**Panel (b), left edge.** Both metallic curves start from $2/\pi$, whatever $U$ is. This is Luttinger pinning in a half-filled Hubbard model with a semicircular band of half-width $2t$, at zero temperature and without magnetic order. The quasiparticle weight $Z$ therefore shows up in the width of the peak, not in its height.

**Panel (b), yellow curve at half its starting height.** Here $k=(2/\pi)g^2$, where $g$ is the magnitude of the local Green function in units of $1/t$. For a self-energy linear in $\omega$, $1/g-g=\omega/(Zt)$. At half height $g^2=1/2$, so $Z=\sqrt2\,\omega_{1/2}/t$. Read $\omega_{1/2}$ and keep the result for the next note.

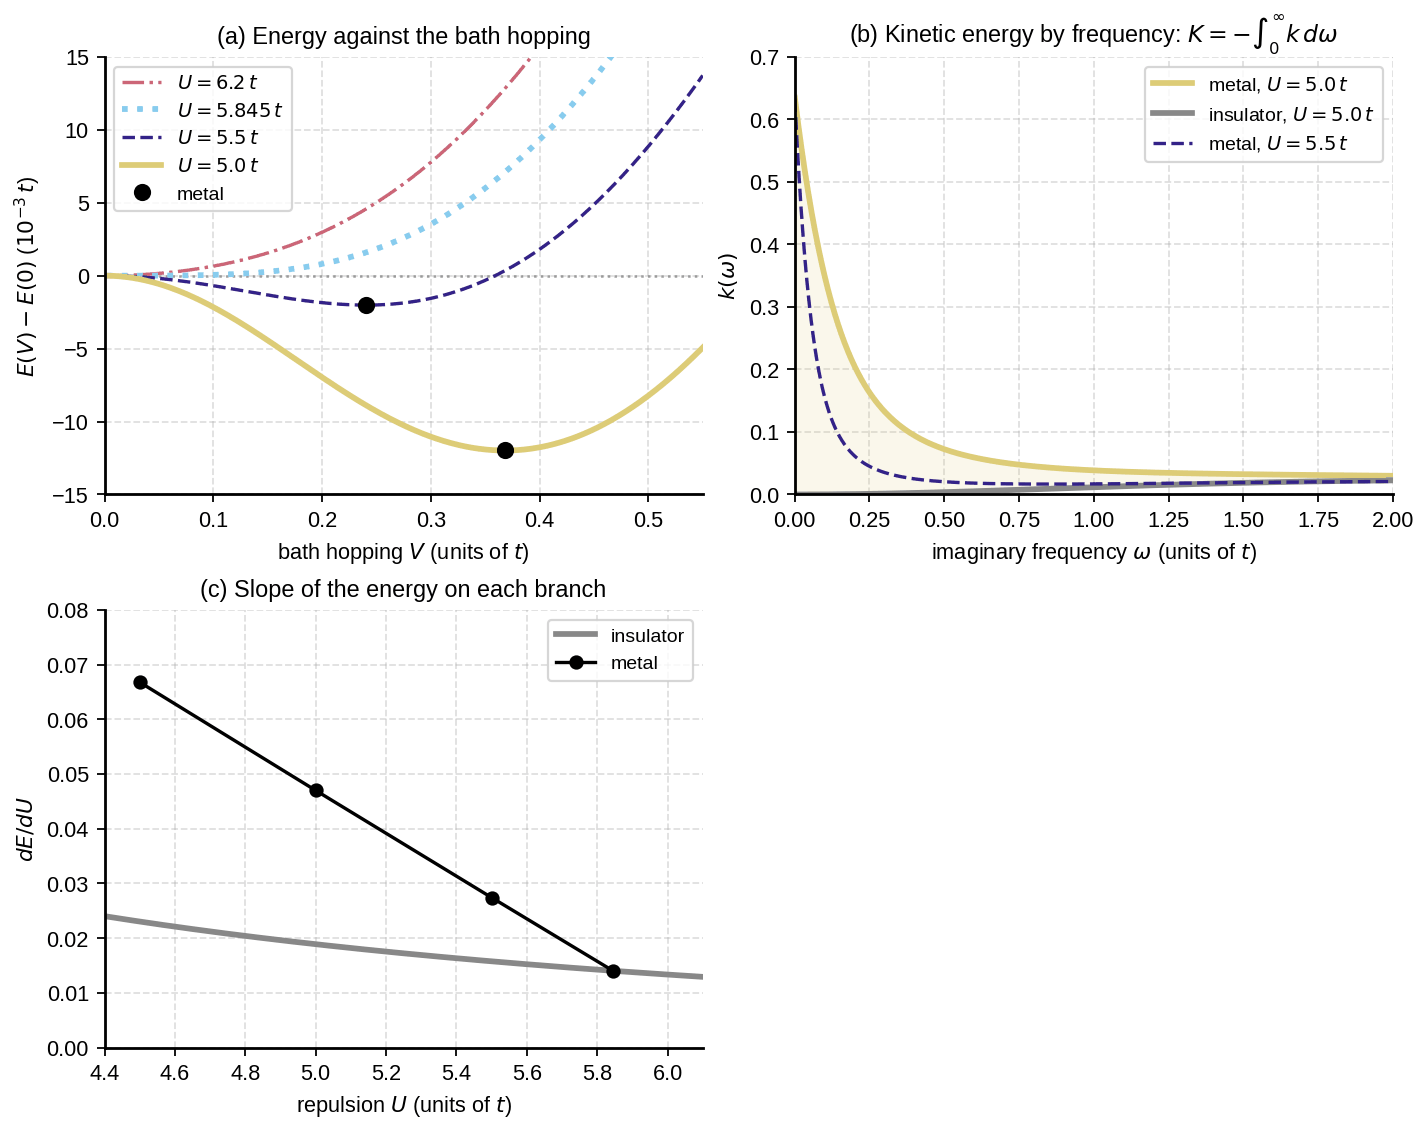

**Panel (a), black dots.** The bath is a single level at zero energy, an approximation to full DMFT, and its self-energy gives

$$Z=\frac{36V^2}{36V^2+U^2}.$$

The dot on the yellow curve should reproduce your $Z$ to within reading error. The dot on the dashed curve, at $V\approx0.24\,t$, gives $Z\approx0.064$ for $U=5.5\,t$.

**Panel (c), the closing wedge.** Near the merger, the vertical gap between the branches and $Z$ are both proportional to $V^2$, so the gap can serve as a scale for $Z$. Test it between $U=5.0\,t$ and $5.5\,t$: the gap shrinks by a factor of about 2.4, and $Z$ by about 2.5.

**Panel (c), at $U=5.7\,t$.** No metallic solution is marked here, but the straight join is good enough for an estimate. Divide the gap at this $U$ by the gap at $5.5\,t$; the ratio is about 0.4. Hence

$$Z(5.7\,t)\approx0.4\times0.064\approx0.03.$$

The half-height rule then predicts a peak in $k(\omega)$ only about $0.02\,t$ wide, less than a tenth of the first grid interval in (b). These values of $Z$ belong to the one-level model, not to a converged bath.